# Chemical potential at a curved anisotropic surface, and on a cube face

I want the free energy per formula unit added at a point of a crystal surface whose energy depends on orientation. I derive it first for a smooth surface, then for a facet, and finish with a {100} face of an MgO cube.

## 1. Premises and conventions

- Temperature is uniform and fixed. The crystal is rigid, has fixed composition, and stands in surroundings at zero pressure. Matter is added or removed as whole formula units, each of volume $\Omega$.
- The surface is placed so that a crystal of volume $V$ holds $N=V/\Omega$ formula units. The bulk free energy per formula unit is $\mu_0$.
- The surface energy per area, $\gamma(\mathbf n)$, depends on the unit normal $\mathbf n$ alone, and $\mathbf n$ points out of the crystal. Edges and corners carry no energy of their own.

The free energy is therefore

$$F=\frac{\mu_0}{\Omega}V+E,\qquad E=\int\gamma(\mathbf n)\,dA .$$

Let the surface move outward by a small normal distance $v$, which may vary from point to point. Then $\delta V=\int v\,dA$, and an element $dA$ gains $v\,dA/\Omega$ formula units. I define the local chemical potential $\mu$ by

$$\delta F=\int \mu\,\frac{v\,dA}{\Omega}.$$

If I can write $\delta E=\int\kappa_\gamma\,v\,dA$ for every smooth $v$, comparison of the two expressions gives

$$\mu-\mu_0=\Omega\,\kappa_\gamma .\tag{1}$$

The quantity $\kappa_\gamma$ is the weighted mean curvature. The remaining task is to find it.

Principal curvatures $k_1,k_2$ are positive where the crystal is convex. With unit principal directions $\mathbf t_1,\mathbf t_2$ in the surface, this convention reads

$$\partial_{\mathbf t_i}\mathbf n=k_i\mathbf t_i .\tag{2}$$

On a sphere of radius $R$, $\mathbf n=\mathbf X/R$, so $k_1=k_2=1/R$, as the convention requires.

## 2. The vector $\boldsymbol\xi$

I extend $\gamma$ from unit vectors to all nonzero vectors $\mathbf p$ by

$$\gamma(\mathbf p)=|\mathbf p|\,\gamma(\mathbf p/|\mathbf p|),$$

which is homogeneous of degree one: $\gamma(c\mathbf p)=c\,\gamma(\mathbf p)$ for $c>0$. In this and the next three sections I take the extension to be twice continuously differentiable at the orientations present. Define

$$\boldsymbol\xi(\mathbf p)=\nabla_{\mathbf p}\gamma,\qquad H_{ij}(\mathbf p)=\frac{\partial^2\gamma}{\partial p_i\,\partial p_j}.$$

Differentiating $\gamma(c\mathbf p)=c\gamma(\mathbf p)$ with respect to $c$ at $c=1$ gives Euler's relation

$$\mathbf p\cdot\boldsymbol\xi=\gamma(\mathbf p).\tag{3}$$

The gradient of (3) with respect to $\mathbf p$ is $\boldsymbol\xi+H\mathbf p=\boldsymbol\xi$, hence

$$H\mathbf p=0.\tag{4}$$

Next I need $H$ along a tangent direction. Let $\mathbf t$ be a unit vector perpendicular to $\mathbf n$, and tilt the normal along a great circle:

$$\mathbf m(\theta)=\mathbf n\cos\theta+\mathbf t\sin\theta,\qquad \hat\gamma(\theta)=\gamma(\mathbf m(\theta)).$$

The chain rule gives $\hat\gamma'=\boldsymbol\xi\cdot\mathbf m'$ and

$$\hat\gamma''=\mathbf m'\cdot H\mathbf m'+\boldsymbol\xi\cdot\mathbf m''.$$

At $\theta=0$, $\mathbf m'=\mathbf t$ and $\mathbf m''=-\mathbf n$. With (3) the second derivative becomes $\hat\gamma''(0)=\mathbf t\cdot H\mathbf t-\gamma$, or

$$\mathbf t\cdot H\mathbf t=\gamma+\hat\gamma''(0).\tag{5}$$

The first derivative gives the tangential part of $\boldsymbol\xi$. Writing $\gamma_i$ and $\gamma_{ii}$ for the first and second derivatives along the great circle through $\mathbf n$ towards $\mathbf t_i$, I have

$$\boldsymbol\xi(\mathbf n)=\gamma\,\mathbf n+\gamma_1\mathbf t_1+\gamma_2\mathbf t_2 .$$

The normal part carries the energy, and the tangential part carries its change with tilt.

## 3. First variation of the surface energy

I describe a patch of the surface by $\mathbf X(u,v)$, with parameters ordered so that

$$\mathbf N=\mathbf X_u\times\mathbf X_v$$

points outward. Subscripts $u,v$ denote partial derivatives. Since $dA=|\mathbf N|\,du\,dv$, homogeneity absorbs the area factor:

$$E=\int\gamma(\mathbf N)\,du\,dv .$$

Now displace the patch by a small $\delta\mathbf X$ that vanishes near its boundary. A smooth variation of a closed surface is a sum of such patch variations, so this is no loss. To first order,

$$\delta E=\int\boldsymbol\xi\cdot(\delta\mathbf X_u\times\mathbf X_v+\mathbf X_u\times\delta\mathbf X_v)\,du\,dv .$$

Cyclic permutation of the triple products gives

$$\delta E=\int\left[\delta\mathbf X_u\cdot(\mathbf X_v\times\boldsymbol\xi)+\delta\mathbf X_v\cdot(\boldsymbol\xi\times\mathbf X_u)\right]du\,dv .$$

I integrate by parts. The boundary terms vanish, leaving

$$\delta E=-\int\delta\mathbf X\cdot\left[\mathbf X_{uv}\times\boldsymbol\xi+\mathbf X_v\times\boldsymbol\xi_u+\boldsymbol\xi_v\times\mathbf X_u+\boldsymbol\xi\times\mathbf X_{uv}\right]du\,dv .$$

The first and last terms cancel. Reversing the order in the other two products removes the minus sign:

$$\delta E=\int\delta\mathbf X\cdot\left[\boldsymbol\xi_u\times\mathbf X_v+\mathbf X_u\times\boldsymbol\xi_v\right]du\,dv .\tag{6}$$

The vectors $\boldsymbol\xi_u$ and $\boldsymbol\xi_v$ are tangent to the surface. Indeed $\boldsymbol\xi_u=H\mathbf N_u$, and since $H$ is symmetric, (4) gives $\mathbf N\cdot H\mathbf N_u=(H\mathbf N)\cdot\mathbf N_u=0$; the same holds for $v$. I can therefore expand

$$\boldsymbol\xi_u=\alpha\mathbf X_u+\beta\mathbf X_v,\qquad \boldsymbol\xi_v=\rho\mathbf X_u+\sigma\mathbf X_v .$$

The bracket in (6) becomes $(\alpha+\sigma)\mathbf N$. The sum $\alpha+\sigma$ is the trace of the linear map that takes a step $d\mathbf X$ in the tangent plane to the change $d\boldsymbol\xi$. That trace is the surface divergence,

$$\mathrm{div}_s\boldsymbol\xi=\sum_{i=1}^{2}\mathbf t_i\cdot\partial_{\mathbf t_i}\boldsymbol\xi .$$

With $\mathbf N\,du\,dv=\mathbf n\,dA$ and $v=\mathbf n\cdot\delta\mathbf X$ now again the normal displacement,

$$\delta E=\int(\mathrm{div}_s\boldsymbol\xi)\,v\,dA .$$

So $\kappa_\gamma=\mathrm{div}_s\boldsymbol\xi$, and (1) gives the Cahn–Hoffman form

$$\boxed{\mu-\mu_0=\Omega\,\mathrm{div}_s\boldsymbol\xi}\tag{7}$$

## 4. The Herring equation

The vector $\boldsymbol\xi$ depends on position through $\mathbf n$. Along a principal direction, (2) gives

$$\partial_{\mathbf t_i}\boldsymbol\xi=H\,\partial_{\mathbf t_i}\mathbf n=k_iH\mathbf t_i .$$

Projecting on $\mathbf t_i$ and using (5), I obtain

$$\boxed{\mu-\mu_0=\Omega\left[(\gamma+\gamma_{11})k_1+(\gamma+\gamma_{22})k_2\right]}\tag{8}$$

The mixed derivative of $\gamma$ drops out because the curvature is diagonal in the principal directions. For isotropic $\gamma$ the derivatives vanish and

$$\mu-\mu_0=\Omega\gamma(k_1+k_2).$$

A flat, smoothly oriented surface has $k_1=k_2=0$ and $\mu=\mu_0$.

## 5. A check with anisotropy

I test (8) on a sphere of radius $R$ with $\gamma=\gamma_0(1+b\cos^2u)$, where $u$ is the angle between $\mathbf n$ and the $z$ axis and $b$ is a constant. Along a meridian,

$$\gamma_{11}=-2b\gamma_0\cos2u .$$

For the perpendicular tilt, the great circle has $m_z=\cos u\cos\theta$, so

$$\gamma_{22}=-2b\gamma_0\cos^2u .$$

This is nonzero although $\gamma$ does not depend on the azimuth: the derivative follows a great circle, not a circle of latitude. Adding the terms,

$$\kappa_\gamma=\frac{\gamma_0}{R}\left(2+2b-4b\cos^2u\right).$$

Stretch the sphere along $z$ by a factor $s$. At $s=1$ the normal displacement per unit change of $s$ is $R\cos^2u$. The predicted energy derivative is

$$2\pi R^2\gamma_0\int_0^\pi(2+2b-4b\cos^2u)\cos^2u\sin u\,du=2\pi R^2\gamma_0\left(\frac43-\frac{4b}{15}\right).$$

For the direct calculation, the homogeneous extension gives

$$E(s)=2\pi R^2\gamma_0\int_0^\pi\sin u\left(q+\frac{b\cos^2u}{q}\right)du,\qquad q=\sqrt{s^2\sin^2u+\cos^2u}.$$

At $s=1$, $q=1$ and $dq/ds=\sin^2u$. Hence

$$\left.\frac{dE}{ds}\right|_{1}=2\pi R^2\gamma_0\int_0^\pi\sin^3u\,(1-b\cos^2u)\,du=2\pi R^2\gamma_0\left(\frac43-\frac{4b}{15}\right).$$

The two sides agree, including the anisotropic term.

## 6. A facet

At a facet orientation with a cusp in $\gamma$, the second derivatives in (8) do not exist. I replace the local variation by one that keeps the facet flat: a uniform layer of thickness $h$ is added, while the neighbouring faces remain in their planes. The facet chemical potential $\mu_f$ is the free energy change per formula unit in the limit of small $h$.

Consider a facet of a convex polyhedron in which three faces meet at each corner. The facet has normal $\mathbf n$, energy $\gamma$ and area $A$. Edge $j$ has length $l_j$, and the neighbour beyond it has normal $\mathbf n_j$ and energy $\gamma_j$. The angle between the normals is $\theta_j$, with $0<\theta_j<\pi$.

Put $z$ along $\mathbf n$, and $x$ in the facet, outward across edge $j$. The neighbouring plane through that edge is

$$x\sin\theta_j+z\cos\theta_j=0 .$$

At $z=h$ the edge lies at $x=-h\cot\theta_j$. To first order in $h$:

- the neighbour gains the area $l_jh/\sin\theta_j$;
- the facet area changes by $-l_jh\cot\theta_j$;
- the crystal gains the volume $Ah$.

Corner corrections are of order $h^2$. Summing the energies and dividing by the volume,

$$\boxed{\mu_f-\mu_0=\frac{\Omega}{A}\sum_jl_j\,\frac{\gamma_j-\gamma\cos\theta_j}{\sin\theta_j}}\tag{9}$$

This is an edge sum divided by an area. It is nonlocal: the value for the facet depends on its whole outline and on its neighbours.

## 7. The cube face

All faces of the cube have the energy $\gamma_0$ and edge length $a$. A face has four edges with $\theta_j=\pi/2$, so (9) gives

$$\kappa_{100}=\frac{4a\gamma_0}{a^2}=\frac{4\gamma_0}{a},\qquad \mu_{100}-\mu_0=\frac{4\Omega\gamma_0}{a}.\tag{10}$$

The added layer leaves the area of the advancing face unchanged. The energy cost comes from the four side strips.

For a rectangular box with edges $L_1,L_2,L_3$, the face spanned by $L_1$ and $L_2$ has

$$\kappa=2\gamma_0\left(\frac1{L_1}+\frac1{L_2}\right).$$

The thickness $L_3$ does not enter. For a box with a square top of side $a$ and height $c$, the side faces exceed the top by

$$\mu_{\rm side}-\mu_{\rm top}=2\Omega\gamma_0\left(\frac1c-\frac1a\right).$$

If $c<a$, moving matter from the sides to the top lowers $F$ and makes the box more nearly cubic. The difference vanishes for the cube.

## 8. How the smooth form reaches the facet

I want to see (10) emerge from (7) as well. Take the smooth model energy

$$\gamma_\varepsilon(\mathbf p)=\gamma_0\sum_{i=x,y,z}\sqrt{p_i^2+\varepsilon^2|\mathbf p|^2},\qquad\varepsilon>0 .$$

Each term is the length of a linear image of $\mathbf p$, so $\gamma_\varepsilon$ is convex and homogeneous of degree one. Consider the crystal whose surface is

$$\mathbf X=\lambda\,\boldsymbol\xi(\mathbf n),\qquad \lambda=\frac{a}{2\gamma_0}.$$

Its normal at this point is $\mathbf n$, because $\mathbf n\cdot d\boldsymbol\xi=\mathbf n\cdot H\,d\mathbf n=0$. Its tangent plane lies at the distance $\mathbf n\cdot\mathbf X=\lambda\gamma_\varepsilon(\mathbf n)$ from the centre. As $\varepsilon\to0$ this distance tends to

$$\frac a2\left(|n_x|+|n_y|+|n_z|\right),$$

which is the corresponding distance for a cube of edge $a$. The rounded crystal thus tends to the cube.

On the rounded surface $d\boldsymbol\xi=d\mathbf X/\lambda$. The trace over the two tangent directions is

$$\mathrm{div}_s\boldsymbol\xi=\frac2\lambda=\frac{4\gamma_0}{a}$$

for every $\varepsilon>0$, in agreement with (10).

At the centre of a face, symmetry makes the two principal terms equal. Differentiating $\gamma_\varepsilon$ twice at $\mathbf n=\hat{\mathbf z}$ gives

$$\gamma+\gamma_{11}=\gamma_0\left[\frac{1+\varepsilon^2}{\varepsilon}+\varepsilon+\frac{\varepsilon^2}{\sqrt{1+\varepsilon^2}}\right].$$

This grows as $\gamma_0/\varepsilon$, while $k_1=1/[\lambda(\gamma+\gamma_{11})]$ falls as $2\varepsilon/a$. Their product stays at $2\gamma_0/a$. Setting the curvature to zero before taking the limit would lose this finite contribution.

The growth of $\gamma+\gamma_{11}$ is set against the fall of $k_1$ at the face centre as $\varepsilon$ decreases, in units of $\gamma_0$ and $1/a$, with $\gamma_0$ and $a$ held fixed. Over the plotted range the two changes compensate exactly, and the scaled product stays at 2.

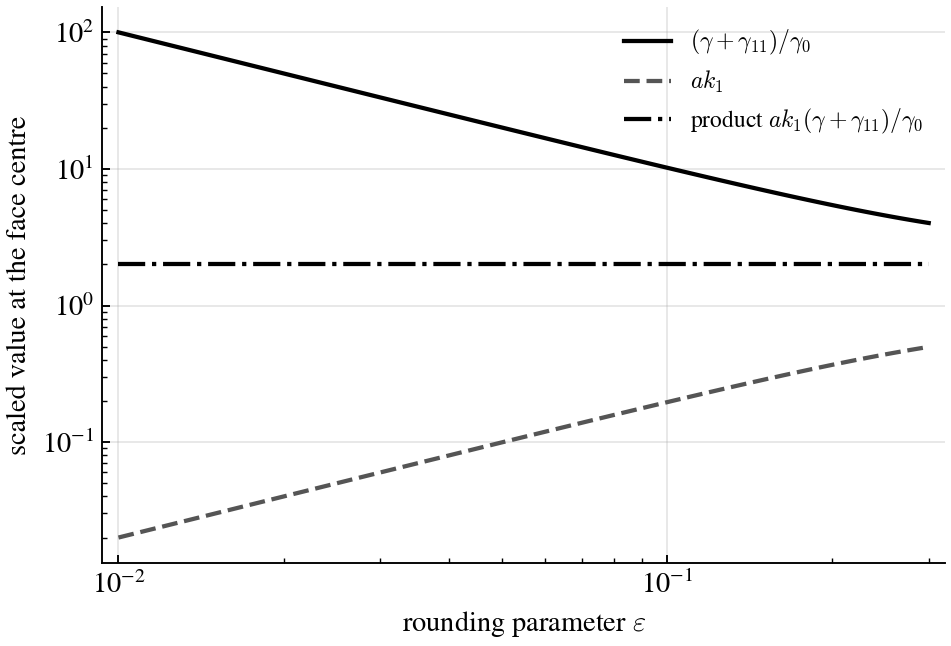

In the limit the vector field on the top face is

$$\boldsymbol\xi=\gamma_0\left(\frac{2x}{a},\frac{2y}{a},1\right),$$

with $x,y$ measured from the face centre. Its surface divergence is again $4\gamma_0/a$. At an edge, its outward in-plane component is $\gamma_0$, the energy per area of the side strip in (9).

## 9. Numerical illustration: a {100} face of an MgO cube

I take a fully faceted MgO cube with edge $a=$ 50 nm at 1500 K. For the model I use an assumed {100} surface energy $\gamma_0=$ 1.2 J/m$^2$ and an assumed volume per formula unit $\Omega=$ 0.019 nm$^3$. The weighted mean curvature of a face is

$$\kappa_{100}=\frac{4\gamma_0}{a}$$

= 96.0 MPa, where the unit is equivalent to energy per volume. Multiplication by $\Omega$ gives

$$\mu_{100}-\mu_0=\Omega\kappa_{100}$$

= 11.4 meV per formula unit.

This is 0.0881 times $k_BT$, less than a tenth. With the activity defined by $\mathcal A=\exp[(\mu_{100}-\mu_0)/k_BT]$, so that $\mathcal A=1$ at $\mu_0$, the model face has $\mathcal A=$ 1.092. Although the face is flat, its chemical potential lies above $\mu_0$, because adding a layer enlarges the four side faces.